\paragraph{Beside the result.}
A tungsten film is polished at pressure $p$ and sliding speed $V$. With $x=pV$, its removal rate is modelled by
\begin{equation}
R(x)=\frac{R_{\max}x}{H+x},\qquad 0\le x\le X,\quad R_{\max},H,X>0 .
\end{equation}
Rate errors are independent, with mean zero and equal variance $\sigma^2$. The locally D-optimal design, which maximises the determinant of the information matrix at a stated $H$, puts half the runs at $x=X$ and half at
\begin{equation}
x_*=\frac{HX}{2H+X}.
\end{equation}

\paragraph{Beside ``saturating''.}
The law follows if each unit of thickness needs a chemical time $1/R_{\max}$ and then a mechanical time $H/(R_{\max}x)$: the two add up to $1/R$. They are equal at $x=H$, and above it the chemical time is the longer.

\paragraph{Beside ``maximise the determinant''.}
Put $S=X/(H+X)$ and $u=x/[S(H+x)]$, so that $u$ rises from 0 to 1 as $x$ goes from 0 to $X$. The sensitivities are
\begin{equation}
\frac{\partial R}{\partial R_{\max}}=Su,\qquad
\frac{\partial R}{\partial H}=-\frac{R_{\max}}{H}\,Su(1-Su).
\end{equation}
Both are combinations of $u$ and $u^2$ with coefficients that do not depend on $x$. For a share $w$ of the runs at $u_1$ and $1-w$ at $u_2>u_1$, the determinant is therefore proportional to
\begin{equation}
w(1-w)\,u_1^2u_2^2(u_2-u_1)^2 .
\end{equation}
It grows with $u_2$, so $u_2=1$. The remaining factors $w(1-w)$ and $u_1^2(1-u_1)^2$ peak at $w=u_1=1/2$. Solving $x/(H+x)=S/2$ gives $x_*$.

\paragraph{Beside ``two points''.}
Would a third setting help? Use the basis $\ell_1=4u(1-u)$, $\ell_2=u(2u-1)$. Each function is 1 at its own design point ($u=1/2$ and $u=1$ respectively) and 0 at the other, so the information matrix per run, in units of $1/\sigma^2$, is half the identity. The variance function is then $d=2(\ell_1^2+\ell_2^2)$, and
\begin{equation}
2-d=2(1-u)(2u-1)^2(1+5u)\ge 0 .
\end{equation}
By the Kiefer--Wolfowitz theorem, $d\le 2$ on the whole range, with 2 the number of parameters, proves D-optimality among designs with any number of settings.

\paragraph{Problem.}
The range ends at $X=40$ kPa\,m/s. The plan used an assumed $H_0=20$ kPa\,m/s, which puts the lower setting at $x_1=10$ kPa\,m/s. These rates, made for the exercise and rounded to two decimals, are in nm/s:
\begin{center}
\begin{tabular}{lcccc}
$x=x_1$ & 2.64 & 2.75 & 2.69 & 2.71\\
$x=X$ & 5.05 & 4.94 & 5.02 & 4.97
\end{tabular}
\end{center}
Infer $R_{\max}$ and $H$ with their standard errors. Errors here mean recorded rate minus law, rounding included.

\paragraph{Beside ``fit the parameters''.}
The sum of squares splits into scatter about the two means $R_1,R_2$ and four times the squared misfits of those means. Two parameters can make both misfits vanish, so least squares reduces to solving $R_1=R(x_1)$ and $R_2=R(X)$:
\begin{equation}
H=\frac{x_1X(R_2-R_1)}{D},\quad
R_{\max}=\frac{R_1R_2(X-x_1)}{D},\quad
D=R_1X-R_2x_1 .
\end{equation}
The means are $R_1=2.697$ and $R_2=4.995$ nm/s. Hence $H=15.9$ kPa\,m/s and $R_{\max}=6.98$ nm/s. Since $H<X$, the chemical time is the longer one at the upper setting.

\paragraph{Beside ``propagate the errors''.}
Differentiating the solution gives
\begin{align}
dH&=\frac{x_1X(X-x_1)}{D^2}\,(R_1\,dR_2-R_2\,dR_1),\\
dR_{\max}&=\frac{X-x_1}{D^2}\,(XR_1^2\,dR_2-x_1R_2^2\,dR_1).
\end{align}
Each mean of four runs has variance $\sigma^2/4$, and the means are independent. To first order in the errors,
\begin{align}
\sigma_H&=\frac{\sigma}{2}\,\frac{x_1X(X-x_1)}{D^2}\sqrt{R_1^2+R_2^2},\\
\sigma_{R_{\max}}&=\frac{\sigma}{2}\,\frac{X-x_1}{D^2}\sqrt{X^2R_1^4+x_1^2R_2^4}.
\end{align}
The squared deviations from the two means, summed and divided by $8-2=6$, estimate $\sigma^2$ and give $\sigma\approx 0.0476$ nm/s. The answer is
\begin{align}
H&=15.9\pm 0.5\ \text{kPa\,m/s},\\
R_{\max}&=6.98\pm 0.08\ \text{nm/s}.
\end{align}
The two errors share $dR_1$ and $dR_2$ with matching signs. Their correlation is
\begin{equation}
\rho=\frac{x_1R_2^3+XR_1^3}{\sqrt{R_1^2+R_2^2}\,\sqrt{X^2R_1^4+x_1^2R_2^4}}=0.933,
\end{equation}
so a combination of the parameters needs the covariance $\rho\,\sigma_H\sigma_{R_{\max}}$ as well.

\paragraph{Beside ``locally''.}
The optimum depends on $H$ but not on $R_{\max}$. At the inferred $H$ the lower setting moves to $x_*=8.85$ kPa\,m/s. Its standard error follows from
\begin{equation}
\frac{dx_*}{dH}=\frac{X^2}{(2H+X)^2}
\end{equation}
and is 0.15 kPa\,m/s. The D-efficiency of the runs already made is the square root of the ratio of determinants, $4u_1(1-u_1)$, with $u_1$ evaluated at $x_1$ and the inferred $H$. It equals 0.994.

$H_0$, the value assumed in planning, is varied in the plot of the D-efficiency, with $X=40$ kPa\,m/s and the inferred $H=15.9$ kPa\,m/s held fixed. The curve is flat around its maximum at $H_0=H$, so the plan's $H_0=20$ kPa\,m/s costs little, whereas a guess too low or too high by a large factor costs much more.

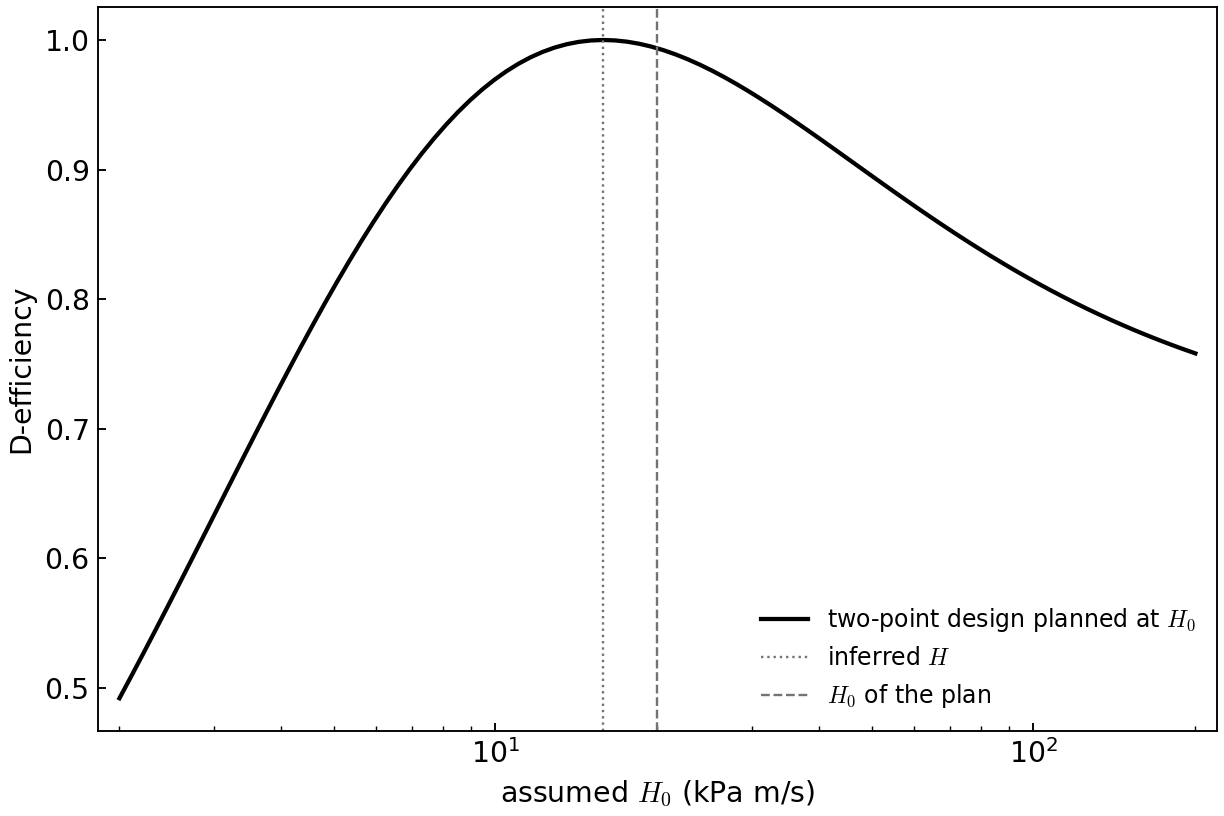

